# Phonon lifetimes from normal-mode and spectral energy density analysis

**Aim.** Extract the energy relaxation time $\tau$ of a flexural phonon from atomic velocities and displacements, by spectral linewidth and by energy correlation, and settle where eigenvectors are needed.

## 1. Premises and conventions

- Graphene sheet of $N$ primitive cells, periodic boundaries, two atoms ($b=1,2$) of mass $m$ per cell, out-of-plane displacements $u_b(\mathbf R,t)$.
- The SiO$_2$ support acts as the same on-site spring $K_s$ on every atom. Lattice translation symmetry then survives, and $\mathbf k$ labels the modes.
- Classical statistics at temperature $T$.
- $\mathbf k$ and $-\mathbf k$ are inequivalent, so mode coordinates are complex.
- $\Gamma$ is the decay rate of the mode *amplitude*. $\tau$ is the decay time of the mode *energy* correlation.
- Frequencies $\omega$ are angular. Spectra are $S(\omega)=\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}dt$. By the Wiener–Khinchin theorem this is the long-record limit of the ensemble average of $|\text{Fourier transform}|^2$ divided by record length, here called the spectral energy density (SED).

## 2. Flexural modes

Take the harmonic model energy
$$U=\tfrac12\sum_i\Big[K_s u_i^2+G\Big(\sum_{j\in nn(i)}(u_j-u_i)\Big)^2\Big],$$
where $nn(i)$ are the three nearest neighbours. Define the mass-weighted coordinates
$$W_b(\mathbf k,t)=\sqrt{m/N}\,\sum_{\mathbf R}u_b(\mathbf R,t)\,e^{-i\mathbf k\cdot\mathbf R}.$$

An atom 1 in cell $\mathbf R$ has its neighbours 2 in cells $\mathbf R$, $\mathbf R-\mathbf a_1$, $\mathbf R-\mathbf a_2$. The neighbour-difference operator therefore becomes
$$L=\begin{pmatrix}-3&f\\ f^*&-3\end{pmatrix},\qquad f=1+e^{-i\mathbf k\cdot\mathbf a_1}+e^{-i\mathbf k\cdot\mathbf a_2}.$$

$L$ is Hermitian, so the force from $U$ gives the dynamical matrix $D=(K_s+GL^2)/m$. For $f\neq0$ its orthonormal eigenvectors are $e_\pm=(1,\pm f^*/|f|)/\sqrt2$, with $Le_\pm=(-3\pm|f|)e_\pm$. Hence
$$\Omega_{A}^2=\frac{K_s+G(3-|f|)^2}{m},\qquad \Omega_{O}^2=\frac{K_s+G(3+|f|)^2}{m},$$
for the lower (ZA) and upper (ZO) flexural branches.

Projection: $Q_\nu=\sum_b e_{b\nu}^*W_b$, with inverse $W_b=\sum_\nu e_{b\nu}Q_\nu$.

## 3. Damped mode: correlations

Drop the index $\nu$ and write $V=\dot Q$. Premise: anharmonic and substrate losses act as friction plus white Gaussian noise,
$$\dot V=-2\Gamma V-\Omega^2Q+\eta,\quad \langle\eta(t)\eta^*(t')\rangle=4\Gamma k_BT\,\delta(t-t'),\quad\langle\eta\eta\rangle=0,$$
with $0<\Gamma<\Omega$.

**Equal times.** Let $X=\langle VQ^*\rangle$. Stationarity requires

1. $\frac{d}{dt}\langle|Q|^2\rangle=2\,\mathrm{Re}X=0$.
2. $\frac{d}{dt}X=\langle|V|^2\rangle-2\Gamma X-\Omega^2\langle|Q|^2\rangle=0$. By step 1, $X$ is imaginary, while the other terms are real. So $X=0$ and $\langle|V|^2\rangle=\Omega^2\langle|Q|^2\rangle$.
3. $\frac{d}{dt}\langle|V|^2\rangle=-4\Gamma\langle|V|^2\rangle-2\Omega^2\mathrm{Re}X+4\Gamma k_BT=0$, the last term being the Itô term of the noise. So $\langle|V|^2\rangle=k_BT$.

**Unequal times.** For $t>0$ the noise is uncorrelated with $Q(0)$. Multiplying the equation of motion by $Q^*(0)$ and averaging, $C_q(t)=\langle Q(t)Q^*(0)\rangle$ obeys
$$\ddot C_q+2\Gamma\dot C_q+\Omega^2C_q=0,\quad C_q(0)=k_BT/\Omega^2,\quad\dot C_q(0)=0.$$
With $\omega_0=\sqrt{\Omega^2-\Gamma^2}$ and $g=\Gamma/\omega_0$, for $t\ge0$,
$$C_q=\frac{k_BT}{\Omega^2}e^{-\Gamma t}(\cos\omega_0t+g\sin\omega_0t),\qquad \dot C_q=-\frac{k_BT}{\omega_0}e^{-\Gamma t}\sin\omega_0t.$$
Stationarity gives $\langle V(t)V^*(0)\rangle=-\ddot C_q$, so
$$C_v=k_BT\,e^{-\Gamma t}(\cos\omega_0t-g\sin\omega_0t).$$
These are combinations of $e^{\mp i\omega_0t-\Gamma t}$: the amplitude decays at rate $\Gamma$.

## 4. Frequency domain: linewidth

$C_v$ is real, hence even in $t$, and $S_v=2\,\mathrm{Re}\int_0^\infty C_ve^{i\omega t}dt$. With $z=\Gamma-i\omega$,
$$\int_0^\infty e^{-zt}(\cos\omega_0t-g\sin\omega_0t)\,dt=\frac{z-\Gamma}{z^2+\omega_0^2}=\frac{-i\omega}{\Omega^2-\omega^2-2i\Gamma\omega}.$$
Taking twice the real part,
$$S_v(\omega)=\frac{4\Gamma k_BT\,\omega^2}{(\omega^2-\Omega^2)^2+4\Gamma^2\omega^2}
=\frac{k_BT}{\Gamma}\,\frac{1}{1+\left(\dfrac{\omega^2-\Omega^2}{2\Gamma\omega}\right)^2},$$
the second form holding for $\omega\neq0$.

- **Peak:** at $\omega=\Omega$ (not $\omega_0$), height $k_BT/\Gamma$.
- **Half height:** $\omega^2-\Omega^2=\pm2\Gamma\omega$, with positive roots $\omega=\sqrt{\Omega^2+\Gamma^2}\pm\Gamma$. The full width at half maximum is $2\Gamma$ for every $\Gamma<\Omega$.
- **Shape:** put $\omega=\Omega+\Gamma x$ at fixed $x$. As $\Gamma/\Omega\to0$, $\Gamma S_v/k_BT\to1/(1+x^2)$, a Lorentzian of half-width $\Gamma$.

## 5. Time domain: energy correlation

The mode energy is $E=\tfrac12|V|^2+\tfrac12\Omega^2|Q|^2$. A linear system driven by Gaussian noise is Gaussian. Since $\langle\eta\eta\rangle=0$, averages of two unconjugated coordinates vanish, and Isserlis' theorem gives
$$\langle|Y|^2|Z|^2\rangle-\langle|Y|^2\rangle\langle|Z|^2\rangle=|\langle YZ^*\rangle|^2.$$
Apply this to the four products in $E(t)E(0)$. Both mixed correlations have modulus $|\dot C_q|$, so with $\delta E=E-\langle E\rangle$
$$\langle\delta E(t)\,\delta E(0)\rangle=\tfrac14\left[C_v^2+\Omega^4C_q^2+2\Omega^2\dot C_q^2\right].$$
Insert Section 3 and use $\Omega^2/\omega_0^2=1+g^2$. The bracket is $(k_BT)^2e^{-2\Gamma t}$ times
$$(\cos-g\sin)^2+(\cos+g\sin)^2+2(1+g^2)\sin^2=2+4g^2\sin^2,$$
all at argument $\omega_0t$. The value at $t=0$ is $(k_BT)^2/2$, so the normalised correlation is
$$\rho_E(t)=e^{-2\Gamma t}\left[1+2g^2\sin^2\omega_0t\right].$$

The bracket lies between $1$ and $1+2g^2$. For $\Gamma\ll\Omega$ the correlation thus reduces to $e^{-2\Gamma t}$, and
$$\boxed{\tau=\frac1{2\Gamma}=\frac1{\text{full width of }S_v\text{ in }\omega}}$$

The time integral is
$$\int_0^\infty\rho_E\,dt=\frac1{2\Gamma}\left(1+\frac{\Gamma^2}{\Omega^2}\right).$$

## 6. With or without eigenvectors

**SED.** Let tildes denote Fourier transforms over one record. Summing *squared moduli* over both atoms,
$$\sum_b|\tilde{\dot W}_b|^2=\sum_{\nu\nu'}\Big(\sum_be_{b\nu}e^*_{b\nu'}\Big)\tilde V_\nu\tilde V^*_{\nu'}=\sum_\nu|\tilde V_\nu|^2,$$
by orthonormality. Taking the ensemble average of both sides, the unprojected SED is the sum of the branch spectra. It yields each $\Gamma_\nu$ without eigenvectors if the peaks are separated, so that the other branch adds little at the peak being read.

**Energy correlation.** Without projection one has the energy of the whole wavevector, $\tfrac12\sum_b|\dot W_b|^2+\tfrac12W^\dagger DW=E_A+E_O$. Premise: the branch noises are independent. The covariances then add, and both start at $(k_BT)^2/2$, so
$$\rho_{\rm unproj}(t)=\tfrac12\left[\rho_A(t)+\rho_O(t)\right].$$
Its time integral is the mean of the two branch integrals. For $\Gamma_A\neq\Gamma_O$ it is the lifetime of neither branch, so the integral must be taken after projection.

## 7. Illustration: flexural branch on SiO$_2$

**Inputs.** Carbon mass 12.011 amu; wavevector with $\mathbf k\cdot\mathbf a_1=2\pi/5$, $\mathbf k\cdot\mathbf a_2=0$. Assumed model parameters: $K_s=$ 1 N/m, $G=$ 15 N/m, and full SED widths in cyclic frequency $\Delta_A=$ 0.02 THz and $\Delta_O=$ 0.08 THz.

**Frequencies.** $|f|=\sqrt{5+4\cos(2\pi/5)}=$ 2.50, so $\Omega_A/2\pi=$ 2.47 THz and $\Omega_O/2\pi=$ 24.0 THz.

**Lifetimes.** A cyclic width converts as $2\Gamma=2\pi\Delta$, so $\tau=1/(2\pi\Delta)$.

| Branch | $\Gamma$ (1/ps) | $\tau$ (ps) |
|---|---|---|
| ZA | 0.0628 | 7.96 |
| ZO | 0.251 | 1.99 |

For ZA, $\Gamma_A^2/\Omega_A^2=$ 1.6 × 10⁻⁵, which is the relative difference between the integrated energy correlation and $\tau_A$.

**Unprojected SED.** At $\Omega_A$ the ZO contribution relative to the ZA peak is $\Gamma_AS_O(\Omega_A)/k_BT=$ 3.0 × 10⁻⁸. The full width of the summed spectrum at the ZA peak gives $\tau=$ 7.96 ps, in agreement with the projected value.

**Unprojected energy correlation.** Its time integral is 4.97 ps, smaller than $\tau_A$ by a factor 0.625. In this model the ZA lifetime of 7.96 ps follows from the SED with or without eigenvectors, but from the integrated energy correlation after projection.

The plot below shows the projected energy correlations of the two branches and the unprojected one, in the limit $\Gamma\ll\Omega$, for the assumed widths $\Delta_A=$ 0.02 THz and $\Delta_O=$ 0.08 THz. The unprojected curve runs midway between the other two, so the area under it, which is its time integral, matches the lifetime of neither branch.

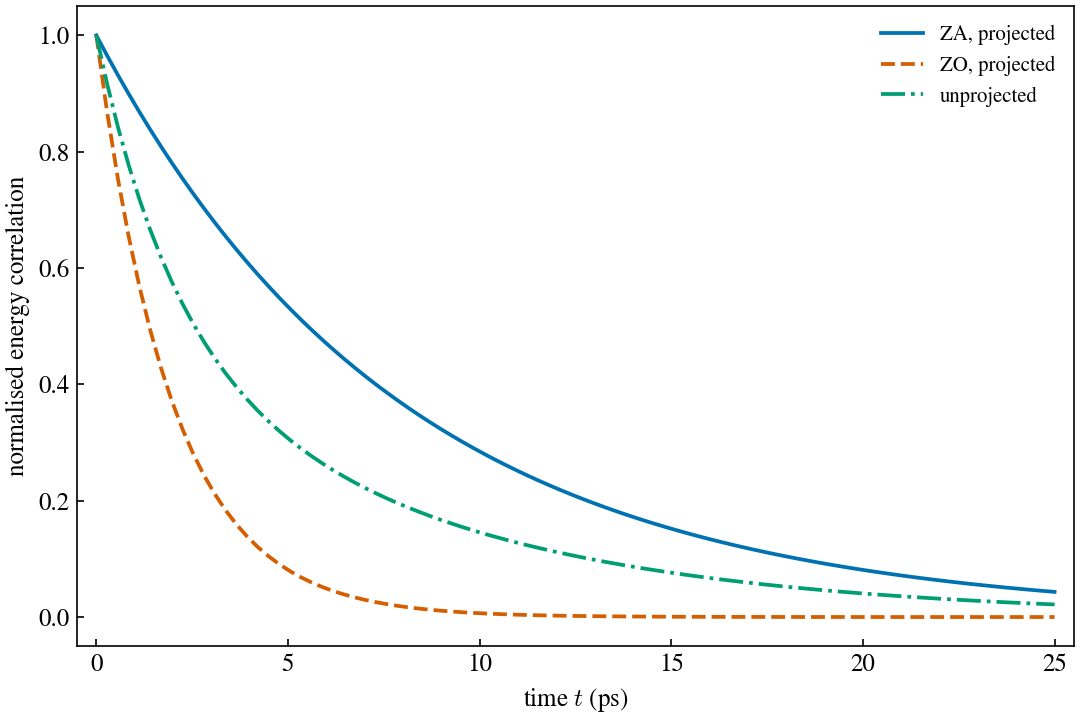

